# Mott lobes of the Bose–Hubbard model: rubidium-87 in a cubic lattice

## Problem

Bosonic $^{87}$Rb atoms of mass $m$ = 86.91 amu, all in one internal state, move at zero temperature in the potential

$$V(\mathbf r)=V_0\sum_{\alpha=1}^{3}\sin^2(k_Lr_\alpha),\qquad k_L=\frac{2\pi}{\lambda},$$

with $\lambda$ = 850 nm. The lattice is simple cubic, with spacing $d=\lambda/2$ and $z=6$ nearest neighbours. It has $N_s\to\infty$ sites and periodic boundary conditions. Its depth is written $s=V_0/E_R$, where $E_R=\hbar^2k_L^2/2m$ is the recoil energy. The atoms interact through the contact potential $(4\pi\hbar^2a_s/m)\,\delta(\mathbf r)$ with an assumed scattering length $a_s$ = 5 nm. Results that depend on $a_s$ are those of this model.

Keep the lowest band, hopping between nearest neighbours and the interaction on one site. The Hamiltonian, with the chemical potential $\mu$ included, is

$$H=-J\sum_{\langle ij\rangle}\left(a_i^\dagger a_j+a_j^\dagger a_i\right)+\frac U2\sum_i\hat n_i(\hat n_i-1)-\mu\sum_i\hat n_i .\tag{1}$$

Here $[a_i,a_j^\dagger]=\delta_{ij}$ and $\hat n_i=a_i^\dagger a_i$. Each bond is counted once, and $\mu$ is measured from the centre of the band. Two further premises fix the parameters. For $U$, the orbital on a site is taken to be the ground state of the harmonic approximation to the well. For $J$, the width of the lowest one-dimensional band is taken to be the leading large-$s$ term known from Mathieu's equation,

$$B=\frac{16}{\sqrt\pi}\,s^{3/4}e^{-2\sqrt s}\,E_R .\tag{2}$$

**(a)** Decouple the hopping with a uniform order parameter $\psi=\langle a_i\rangle$. Find the region of the $(\mu,J)$ plane in which the ground state has $\psi=0$ and $n\ge1$ atoms on every site. This region is the $n$th Mott lobe. Find its tip.

**(b)** Find the depths at which the first three lobes open. For $s$ = 12, 13 and 14, find $U$, $J$ and the range of $\mu$ occupied by the first lobe.

**(c)** Find the excitation spectrum in the weak-coupling (Bogoliubov) approximation, and decide whether it shows a transition.

## Results

**(a)** With $x=\mu/U$ and $t=zJ/U$, the $n$th lobe lies in $n-1<x<n$, below the curve

$$\boxed{\;\frac{zJ}{U}=\frac{(n-x)(x-n+1)}{x+1}\;}\tag{3}$$

Its tip $(x_n,t_n)$ is at

$$x_n=\sqrt{n(n+1)}-1,\qquad \frac1{t_n}=\left(\frac U{zJ}\right)_{\rm tip}=2n+1+2\sqrt{n(n+1)} .\tag{4}$$

**(b)** Lobe $n$ exists for depths $s>s_n$:

| $n$ | $x_n$ | $(U/zJ)_{\rm tip}$ | $s_n$ |
|---|---|---|---|
| 1 | 0.414 | 5.83 | 12.96 |
| 2 | 1.45 | 9.90 | 14.93 |
| 3 | 2.46 | 13.9 | 16.28 |

At the three given depths, with energies divided by Planck's constant $h$:

| $s$ | $U/h$ (Hz) | $J/h$ (Hz) | $U/zJ$ | first lobe, $\mu/h$ (Hz) |
|---|---|---|---|---|
| 12 | 1208 | 45.3 | 4.45 | none |
| 13 | 1283 | 36.2 | 5.90 | 463 to 602 |
| 14 | 1356 | 29.2 | 7.75 | 257 to 924 |

**(c)** With $n_0$ condensed atoms per site, an excitation of wave vector $\mathbf q$ has the energy

$$E_{\mathbf q}=\sqrt{\epsilon_{\mathbf q}\left(\epsilon_{\mathbf q}+2Un_0\right)},\qquad \epsilon_{\mathbf q}=2J\sum_{\alpha=1}^3\left(1-\cos q_\alpha d\right).\tag{5}$$

In this approximation $n_0$ is positive and the spectrum is gapless at every finite $U/J$ and every positive filling. It shows no transition.

## Solution

### 1. Decoupling

Equation (1) is unchanged when all $a_i$ are multiplied by one phase factor, so $\psi$ may be taken real. The hopping operator obeys the identity

$$a_i^\dagger a_j=\psi\left(a_i^\dagger+a_j\right)-\psi^2+\left(a_i^\dagger-\psi\right)\left(a_j-\psi\right).$$

The mean-field approximation consists in dropping the last term. There are $zN_s/2$ bonds and each site belongs to $z$ of them, so $H$ becomes a sum of identical one-site operators

$$H_s=\frac U2\hat n(\hat n-1)-\mu\hat n-\eta\left(a+a^\dagger\right)+zJ\psi^2,\qquad \eta=zJ\psi .\tag{6}$$

Let $\mathcal E(\psi)$ be the lowest eigenvalue of $H_s$. The matrix of $H_s$ in the number basis is real, so its ground state can be chosen real and $\langle a\rangle=\langle a^\dagger\rangle$. The Hellmann–Feynman theorem then gives

$$\frac{d\mathcal E}{d\psi}=2zJ\left(\psi-\langle a\rangle\right).$$

The self-consistent values of $\psi$ are therefore the stationary points of $\mathcal E$. The mean-field ground state is the one of lowest energy.

### 2. Expansion to order $\psi^2$

At $\psi=0$ the eigenstates are the number states $|p\rangle$, with energies

$$e_p=\frac U2p(p-1)-\mu p,\qquad e_{p+1}-e_p=U(p-x).$$

The state $|n\rangle$ is thus the nondegenerate ground state for $n-1<x<n$. Write $\Delta_p=e_p-e_n$. The costs of adding and of removing one atom are

$$\Delta_{n+1}=U(n-x),\qquad \Delta_{n-1}=U(x-n+1),$$

and both are positive in this interval.

The perturbation $-\eta(a+a^\dagger)$ connects $|n\rangle$ to $|n+1\rangle$ with the matrix element $-\eta\sqrt{n+1}$, and to $|n-1\rangle$ with $-\eta\sqrt n$. The unitary map $a\to-a$ reverses the sign of $\psi$ in (6), so $\mathcal E$ is even in $\psi$. Second-order perturbation theory gives the shift $-\chi\eta^2$, where

$$\chi=\frac{n+1}{\Delta_{n+1}}+\frac{n}{\Delta_{n-1}}=\frac1U\,\frac{x+1}{(n-x)(x-n+1)} .\tag{7}$$

The last form uses $(n+1)(x-n+1)+n(n-x)=x+1$. Adding the term $zJ\psi^2$ of (6) yields

$$\mathcal E(\psi)=e_n+r\psi^2+O(\psi^4),\qquad r=zJ\,(1-zJ\chi).\tag{8}$$

For $r<0$ a small $\psi$ lowers the energy, so the ground state has $\psi\ne0$. This is the superfluid phase. For $r>0$ the point $\psi=0$ is a local minimum. The dividing condition $zJ\chi=1$ is equation (3).

### 3. The minimum at $\psi=0$ is global for $r>0$

For a normalised state $\sum_pc_p|p\rangle$ with real amplitudes,

$$\langle H_s\rangle=e_n+zJ\psi^2+\sum_p\Delta_pc_p^2-2\eta\sum_{p\ge1}\sqrt p\;c_{p-1}c_p .$$

Each term of the last sum links two neighbouring number states. Call the one nearer to $n$ "in" and the other "out". Since a square is non-negative and $\Delta_{\rm out}>0$,

$$2\eta\sqrt p\;c_{\rm in}c_{\rm out}\le\Delta_{\rm out}\,c_{\rm out}^2+\frac{\eta^2p}{\Delta_{\rm out}}\,c_{\rm in}^2 .$$

Every state other than $|n\rangle$ is the outer state of a single link. The first terms on the right therefore add up to $\sum_p\Delta_pc_p^2$, and

$$\langle H_s\rangle\ge e_n+zJ\psi^2-\eta^2\sum_pw_pc_p^2 .$$

The weights are $w_n=\chi$, $w_p=(p+1)/\Delta_{p+1}$ for $p>n$, $w_p=p/\Delta_{p-1}$ for $0<p<n$, and $w_0=0$.

Because $e_p$ is convex in $p$, $\Delta_{n\pm k}\ge k\Delta_{n\pm1}$ for $k\ge1$. Together with $n+k\le k(n+1)$, this shows that the weights with $p>n$ do not exceed the first fraction in (7). Those with $p<n$ do not exceed the second. Hence $w_p\le\chi$ for all $p$, and

$$\mathcal E(\psi)\ge e_n+r\psi^2$$

for every $\psi$. Throughout the region $r>0$ the mean-field ground state is thus $|n\rangle$ on each site. The filling $\nu=\langle\hat n\rangle$ equals $n$ and the compressibility $\partial\nu/\partial\mu$ vanishes. This is the Mott insulator.

### 4. Tip and edges of a lobe

With $y=x+1$, equation (3) reads

$$t=\frac{(n+1-y)(y-n)}{y}=2n+1-y-\frac{n(n+1)}{y}.$$

The right side has its maximum at $y=\sqrt{n(n+1)}$, where

$$t_n=2n+1-2\sqrt{n(n+1)} .$$

Since $(2n+1)^2-4n(n+1)=1$, the reciprocal of $t_n$ is the expression in (4). For $n=1$ it is $3+2\sqrt2$ = 5.83, which on the cubic lattice means $U/J$ = 35.0.

At fixed $t<t_n$, equation (3) is the quadratic

$$x^2-(2n-1-t)\,x+n(n-1)+t=0 .$$

Its roots are the lower and upper edges of the lobe,

$$x_\pm=\frac12\left[2n-1-t\pm\sqrt{1-2(2n+1)t+t^2}\right].\tag{9}$$

The filling stays at $n$ over an interval of chemical potential of width

$$\Delta\mu=U\sqrt{1-2(2n+1)t+t^2}.\tag{10}$$

This width equals $U$ at $J=0$ and shrinks to zero at the tip.

### 5. Parameters of the lattice

The data give $d$ = 425 nm, $k_L$ = 7.39 × 10⁶ m⁻¹, $k_La_s$ = 0.0370 and $E_R/h$ = 3177 Hz.

Near a minimum, the potential along each axis is $V_0k_L^2r_\alpha^2=\frac12m\omega^2r_\alpha^2$. The level spacing and the oscillator length are then

$$\hbar\omega=2\sqrt s\,E_R,\qquad \sigma=\sqrt{\frac{\hbar}{m\omega}}=\frac1{k_Ls^{1/4}} .$$

The orbital $\phi=(\pi\sigma^2)^{-3/4}e^{-|\mathbf r|^2/2\sigma^2}$ has $\int\phi^4\,d^3r=(2\pi)^{-3/2}\sigma^{-3}$. The interaction energy of two atoms in it is

$$U=\frac{4\pi\hbar^2a_s}{m}\int\phi^4\,d^3r=\sqrt{\frac8\pi}\;k_La_s\,s^{3/4}E_R .\tag{11}$$

Along one axis the hopping term of (1) produces the band $-2J\cos qd$, of width $4J$. Setting $4J=B$ in (2) gives

$$J=\frac4{\sqrt\pi}\,s^{3/4}e^{-2\sqrt s}\,E_R .\tag{12}$$

In the ratio of (11) to (12), the power of $s$ and the recoil energy cancel:

$$\frac U{zJ}=\frac{k_La_s}{\sqrt2\,z}\,e^{2\sqrt s}.$$

This ratio increases with $s$. It reaches the tip value (4) at

$$s_n=\frac14\left[\ln\frac{\sqrt2\,z}{k_La_s\,t_n}\right]^2 .\tag{13}$$

For $n=1$ the argument of the logarithm is 1338. The first lobe of the model therefore opens at $V_0$ = 12.96 $E_R$, or $V_0/h$ = 41.2 kHz. The values $n=2$ and $n=3$ complete the first table.

At $s$ = 14 the oscillator length is $\sigma$ = 69.9 nm, so $\int\phi^4d^3r$ = 1.86 × 10¹⁴ cm⁻³. The coupling constant divided by $h$ is $4\pi\hbar^2a_s/(mh)$ = 7.31 × 10⁻¹² cm³ s⁻¹. Their product is $U/h$ = 1356 Hz. Equation (12) gives $J/h$ = 29.2 Hz, so that $t$ = 0.129.

For $n=1$, equation (9) then gives $x_-$ = 0.189 and $x_+$ = 0.681. The lobe extends from $\mu/h$ = 257 Hz to 924 Hz, and its width (10) is $\Delta\mu/h$ = 667 Hz. This depth is below $s_2$, so no lobe with $n\ge2$ is open.

The same steps at $s$ = 13 give the smaller width $\Delta\mu/h$ = 139 Hz. The depth $s$ = 12 is below $s_1$, and no lobe with $n\ge1$ is open there.

The chemical potential $x=\mu/U$ runs across the first three lobes in the figure, where each boundary (3) is drawn as zero outside its own interval; the Mott insulator lies below the curves and the superfluid above. The points mark the edges of the first lobe at $s$ = 13 and $s$ = 14, where $t$ = 0.170 and 0.129 lie below the first tip, $t_1$ = 0.172, but above the second, $t_2$ = 0.101. At $s$ = 12 the value $t$ = 0.225 is above all the lobes.

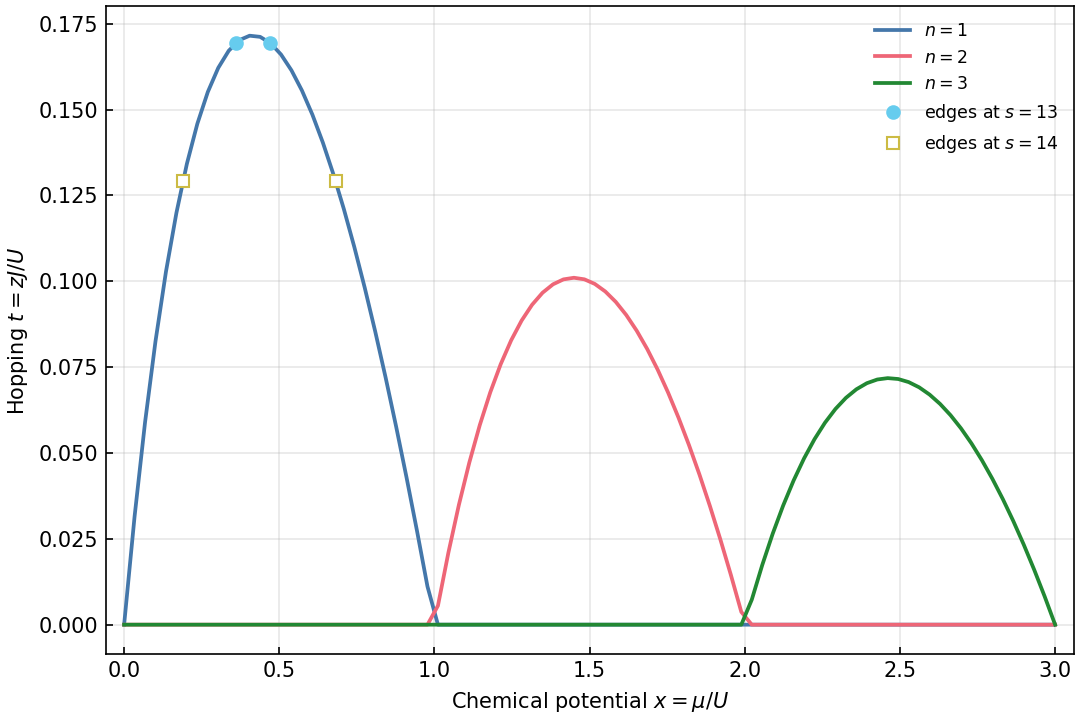

### 6. The weak-coupling spectrum

Introduce plane-wave modes by $a_j=N_s^{-1/2}\sum_{\mathbf q}e^{i\mathbf q\cdot\mathbf R_j}a_{\mathbf q}$, where $\mathbf R_j$ is the position of site $j$. The hopping term becomes $\sum_{\mathbf q}(\epsilon_{\mathbf q}-zJ)\,a_{\mathbf q}^\dagger a_{\mathbf q}$, with $\epsilon_{\mathbf q}$ as in (5).

The Bogoliubov approximation replaces the operator of the mode $\mathbf q=0$ by the number $\sqrt{N_sn_0}$ and keeps terms up to second order in the other modes. The zeroth-order energy per site is $-(zJ+\mu)n_0+Un_0^2/2$. Making it stationary in $n_0$ fixes $\mu=Un_0-zJ$. First-order terms are absent by conservation of quasimomentum.

In second order the interaction contributes $2Un_0\,a_{\mathbf q}^\dagger a_{\mathbf q}$ for each mode, together with terms that create and destroy pairs. With $g=Un_0$,

$$H_2=\sum_{\mathbf q\ne0}\left[(\epsilon_{\mathbf q}+g)\,a_{\mathbf q}^\dagger a_{\mathbf q}+\frac g2\left(a_{\mathbf q}a_{-\mathbf q}+a_{\mathbf q}^\dagger a_{-\mathbf q}^\dagger\right)\right].$$

The Heisenberg equations are

$$i\hbar\,\partial_\tau\begin{pmatrix}a_{\mathbf q}\\ a_{-\mathbf q}^\dagger\end{pmatrix}=\begin{pmatrix}\epsilon_{\mathbf q}+g&g\\-g&-\epsilon_{\mathbf q}-g\end{pmatrix}\begin{pmatrix}a_{\mathbf q}\\ a_{-\mathbf q}^\dagger\end{pmatrix},$$

where $\tau$ is the time. The matrix has the eigenvalues $\pm E_{\mathbf q}$ with $E_{\mathbf q}^2=(\epsilon_{\mathbf q}+g)^2-g^2$, which proves (5). For small $q$, $\epsilon_{\mathbf q}\to Jd^2q^2$ and $E_{\mathbf q}\to\hbar c_sq$. The spectrum is gapless, with the sound speed

$$c_s=\frac d\hbar\sqrt{2JUn_0}.\tag{14}$$

It remains to find whether $n_0$ can vanish at a given filling. The normal modes $b_{\mathbf q}$ are defined by $a_{\mathbf q}=u_{\mathbf q}b_{\mathbf q}-v_{\mathbf q}b_{-\mathbf q}^\dagger$. Here $(u_{\mathbf q},-v_{\mathbf q})$ is the eigenvector for $+E_{\mathbf q}$, normalised by $u_{\mathbf q}^2-v_{\mathbf q}^2=1$ to preserve the commutators. In the vacuum of the $b_{\mathbf q}$, mode $\mathbf q$ holds

$$v_{\mathbf q}^2=\frac12\left(\frac{\epsilon_{\mathbf q}+g}{E_{\mathbf q}}-1\right)$$

atoms. It follows that

$$v_{\mathbf q}^2\le v_{\mathbf q}^2\left(1+v_{\mathbf q}^2\right)=\frac{g^2}{4\epsilon_{\mathbf q}(\epsilon_{\mathbf q}+2g)}\le\frac{g}{8\epsilon_{\mathbf q}} .\tag{15}$$

The equality in (15) also shows that $v_{\mathbf q}^2$ increases with $g$.

Denote the average over the Brillouin zone by a bar. The average of $1/\epsilon_{\mathbf q}$ is finite in three dimensions and is given by Watson's integral for the simple cubic lattice,

$$W=\overline{\left(\frac{zJ}{\epsilon_{\mathbf q}}\right)}=\frac{\sqrt6}{32\pi^3}\,\Gamma\!\left(\tfrac1{24}\right)\Gamma\!\left(\tfrac5{24}\right)\Gamma\!\left(\tfrac7{24}\right)\Gamma\!\left(\tfrac{11}{24}\right),$$

whose value is 1.516.

The filling is $\nu=n_0+\overline{v_{\mathbf q}^2}$. The right side rises continuously from zero without bound as $n_0$ increases, so each $\nu>0$ has one solution $n_0>0$. By (15), $\nu\le n_0\,[1+WU/(8zJ)]$, that is,

$$\frac{n_0}{\nu}\ge\frac1{1+WU/(8zJ)} .\tag{16}$$

The condensate fraction tends to one as $U/zJ\to0$, and it stays positive at every finite $U/zJ$, whether or not $\nu$ is an integer.

For $\nu=1$ and $s$ = 14, equations (16) and (14) give the lower bounds 0.405 for $n_0$ and 0.478 mm/s for $c_s$. The Bogoliubov approximation thus retains a condensate and a gapless spectrum at a depth where the decoupling (6) gives a Mott insulator with $\Delta\mu/h$ = 667 Hz.